Wafer and wall films: what a saturating wall return changes

Consider a model of cyclic SiO₂ etching in which a CHF₃ plasma step deposits fluorocarbon film and an ion step removes part of it. Let a and w be the film thicknesses on the wafer and on the heated wall at the end of a cycle. A prime marks the next cycle:

a' = p a + k w + A
w' = h a + q w + B

All coefficients are nonnegative. The retained fractions are p and q, the transfer coefficients are k (wall to wafer) and h (wafer to wall), and A and B are the fresh deposits per cycle.

**Where linearity enters**

The assumption examined here is that k is constant, so that wafer uptake is proportional to w. Deviations from the steady state are then multiplied by the same matrix in every cycle. Its eigenvalues are

λ± = {p + q ± √[(p − q)² + 4kh]}/2.

They are real, and |λ−| ≤ λ+. The films converge from every starting pair exactly when λ+ < 1, which is equivalent to p < 1, q < 1 and

D = (1 − p)(1 − q) − kh > 0.

Setting a' = a and w' = w gives the limits

a₀ = [(1 − q)A + kB]/D
w₀ = [(1 − p)B + hA]/D.

**Dropping the assumption**

Let the uptake saturate: replace k w by k w/(1 + w/s). At w = s the uptake is half its linear value. Material not taken up is pumped away, so q stays unchanged.

To first order in 1/s, the uptake is k w − k w²/s. Write the new steady state as a₀ + δa, w₀ + δw. The first-order terms obey

(1 − p)δa − k δw = −k w₀²/s
−h δa + (1 − q)δw = 0.

The second equation gives δw = h δa/(1 − q). Inserting this in the first gives

δa = −(1 − q) k w₀²/(s D).

Saturation therefore thins the wafer film. The local transfer coefficient also falls, to k/(1 + w/s)², or k(1 − 2w₀/s) to first order. The stability margin D thus grows by 2khw₀/s.

**Size with heated walls**

Take these assumed model parameters: p = 0.3, q = 0.05, k = 0.2, h = 0.1, A = 0.5 nm, B = 0.3 nm and s = 2 nm. Here the small q represents the heated wall.

- Linear steady state: a₀ = 0.829 nm, w₀ = 0.403 nm.
- First correction: δa = −0.0239 nm, a decrease of 2.9 % of a₀.
- Margin: D = 0.645, raised by 0.0081.

The full saturating equations can be checked by eliminating a:

(1 − p)(1 − q)w − hk w/(1 + w/s) = (1 − p)B + hA.

The left side rises with slope at least D, so there is one solution. It gives a wafer film of 0.810 nm, a shift of −0.0197 nm. The first correction overstates the thinning in this case.

Small q keeps the correction down. The factor (1 − q)/D equals 1/[(1 − p) − kh/(1 − q)], which does not decrease as q rises, while w₀ grows through 1/D. With an assumed q = 0.5 and the other parameters unchanged, the first correction becomes −0.0941 nm, or 10 % of the corresponding linear film thickness.

Replacing the linear uptake k w by k w/(1 + w/s) changes the steady wafer film as plotted here against q, with p = 0.3, k = 0.2, h = 0.1, A = 0.5 nm, B = 0.3 nm and s = 2 nm held fixed. The three results lie close together at small q and separate as q rises. The full saturating film keeps thickening, more slowly than the linear one, while the first-order result falls increasingly below it and eventually turns down.

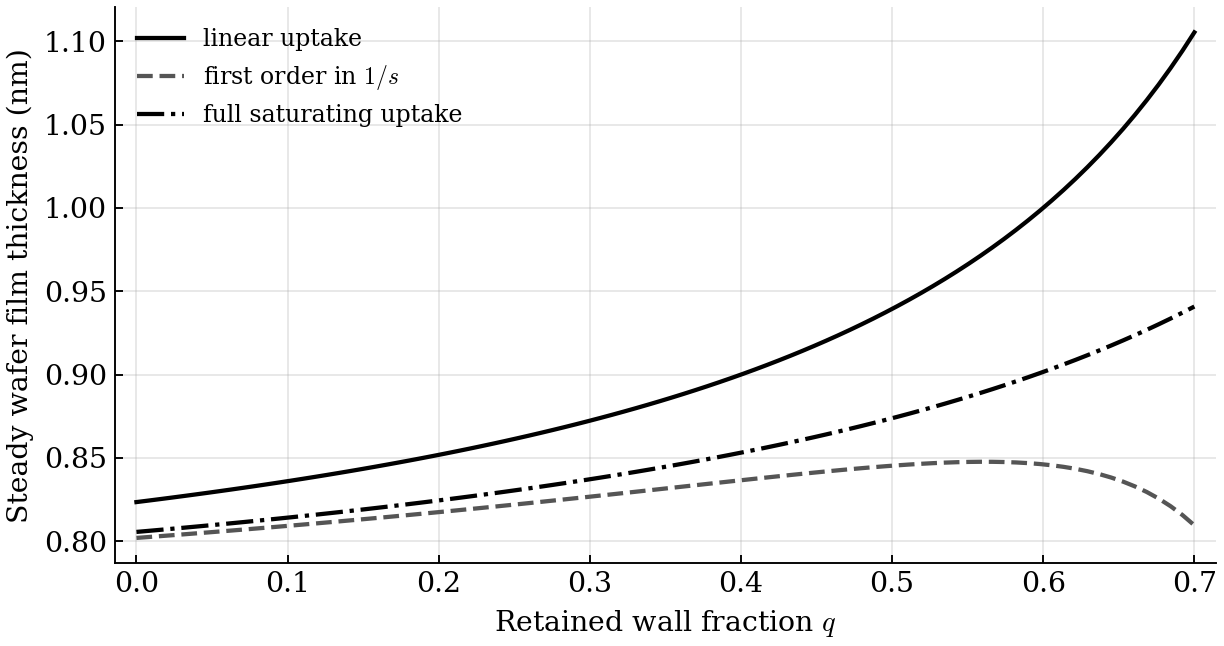

